\section*{Relay chains within one mechanical delay: what the Elmore estimate assumes}

A chain of $N$ relays in series moves as one. All contacts close at the same instant, a time $t_m$ after the gates are driven. An ideal source then holds the input at $V$, and every node starts at zero. Each closed relay adds a constant resistance $R$, followed by a node capacitance $C$ to ground. With times in units of $RC$ and $m=N(N+1)$, the Elmore estimate of the electrical delay is
\begin{equation}
T_E=\sum_{k=1}^{N}k=\frac{m}{2}.
\end{equation}
Setting $T_E=\tau$, with $\tau=t_m/(RC)$, gives the crossover length
\begin{equation}
N_E=\frac{\sqrt{1+8\tau}-1}{2}.
\end{equation}
Up to the crossover, the total delay is at most $2t_m$. Splitting the chain into successive stages, each with its own $t_m$, costs at least $2t_m$ plus electrical delay, so the undivided chain is faster.

\subsection*{Where the assumption enters}

The assumption is that $T_E$ is the time at which the output switches. Take switching to mean that the last node reaches $V/2$. To compare the two times, let $x=sRC$, where $s$ is the Laplace variable. Kirchhoff's current law at the nodes gives the transfer function $H=1/P_N(x)$, with
\begin{equation}
P_{n+1}=(2+x)P_n-P_{n-1},\qquad P_0=1,\quad P_1=1+x.
\end{equation}
Writing $x=4\sinh^2(u/2)$ solves the recursion:
\begin{equation}
P_N=\frac{\cosh[(N+\tfrac12)u]}{\cosh(u/2)}
=\sum_{j=0}^{N}\binom{N+j}{2j}x^j .
\end{equation}
Its zeros are $x=-a_k$, where
\begin{equation}
a_k=4\sin^2 h_k,\qquad h_k=\frac{(2k-1)\pi}{2(2N+1)},\qquad k=1,\dots,N.
\end{equation}
Hence $H=\prod_k(1+x/a_k)^{-1}$. This is the Laplace transform of the probability density of a sum of independent exponential times with means $1/a_k$. The impulse response is that density, and the normalized step response is its cumulative distribution. The Elmore delay is therefore the \emph{mean}, while the half-swing time is the \emph{median}. Equating them is the assumption.

\subsection*{The first correction}

The cumulants follow from $\ln P_N=\kappa_1x-\kappa_2x^2/2+\kappa_3x^3/6-\cdots$. The first coefficients of $P_N$ are $m/2$, $m(m-2)/24$ and $m(m-2)(m-6)/720$, so
\begin{equation}
\kappa_1=\frac m2,\qquad
\kappa_2=\frac{m(m+1)}6,\qquad
\kappa_3=\frac{m(8m^2+11m+6)}{60}.
\end{equation}
Let $z=(t-\kappa_1)/\sqrt{\kappa_2}$, with $t$ in units of $RC$, and let $\gamma=\kappa_3/\kappa_2^{3/2}$ be the skewness. Keeping cumulants through the third, to first order in $\gamma$, gives the density
\begin{equation}
p(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}}\left[1+\frac{\gamma}{6}(z^3-3z)\right].
\end{equation}
Integration up to $z=0$ gives $\tfrac12+\gamma/(6\sqrt{2\pi})$. The density at $z=0$ is $1/\sqrt{2\pi}$, so to first order the median lies at $z=-\gamma/6$. The half-swing delay becomes
\begin{equation}
T_{1/2}\simeq\kappa_1-\frac{\kappa_3}{6\kappa_2}
=\frac m2-\frac{8m^2+11m+6}{60(m+1)}.
\end{equation}
For $m\to\infty$ the correction removes a fraction $4/15$ of the Elmore delay.

Setting $T_{1/2}=\tau$ and clearing the denominator gives $22m^2+(19-60\tau)m-(6+60\tau)=0$. The product of its roots is negative, so one root is positive:
\begin{equation}
m_c=\frac{60\tau-19+\sqrt{(60\tau-19)^2+88(6+60\tau)}}{44},
\qquad
N_c=\frac{\sqrt{1+4m_c}-1}{2}.
\end{equation}

\subsection*{Size for oxidized tungsten contacts}

Take a model chain in which each oxidized tungsten contact has $R=100$~k$\Omega$. The assumed node capacitance is $C=10$~fF and the assumed mechanical delay is $t_m=200$~ns. Then $RC=1$~ns and $\tau=200$.

The Elmore crossover is $N_E=19.5$, which allows 19 whole relays. The corrected crossover is $N_c=22.9$, which allows 22. The correction thus adds 3 relays. For the chain of 19, it lowers the electrical delay from 190 to 139~ns.

At $N=22$ the skewness is 1.96, which is not small, so the truncation needs a check. Partial fractions of $H/x$ give the full step response of the model:
\begin{equation}
\frac{v_N(t)}{V}=1-\sum_{k=1}^{N}
\frac{2(-1)^{k+1}\cos^2h_k}{(2N+1)\sin h_k}\,e^{-a_kt}.
\end{equation}
Solving $v_N=V/2$ numerically gives these electrical delays:

\begin{center}
\begin{tabular}{lccc}
Relays & Elmore (ns) & Corrected (ns) & Full response (ns)\\
\hline
22 & 253 & 185 & 192\\
23 & 276 & 202 & 209
\end{tabular}
\end{center}

The full response crosses $t_m$ between the same two lengths as the corrected formula. It confirms a limit of 22 relays for this model, against 19 from the Elmore estimate.

The plot below shows the electrical delay against the number of relays, with $R=100$~k$\Omega$ and $C=10$~fF held fixed; the horizontal line marks $t_m=200$~ns. The Elmore curve reaches this line about three relays before the corrected one. The two full-response points lie on either side of the line, slightly above the corrected curve and well below the Elmore curve.

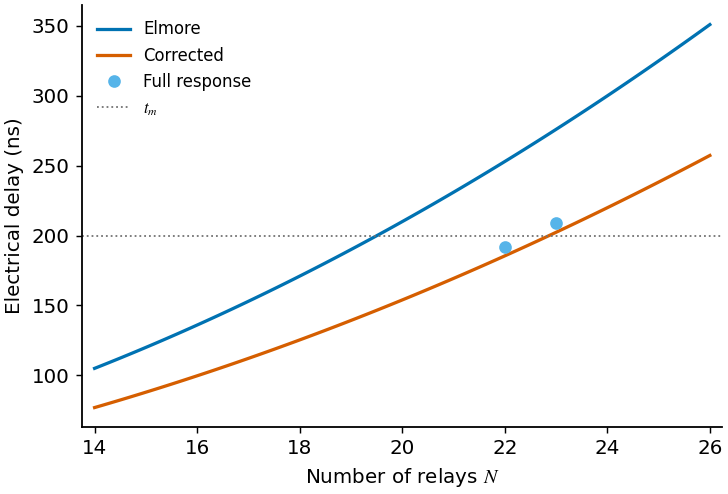

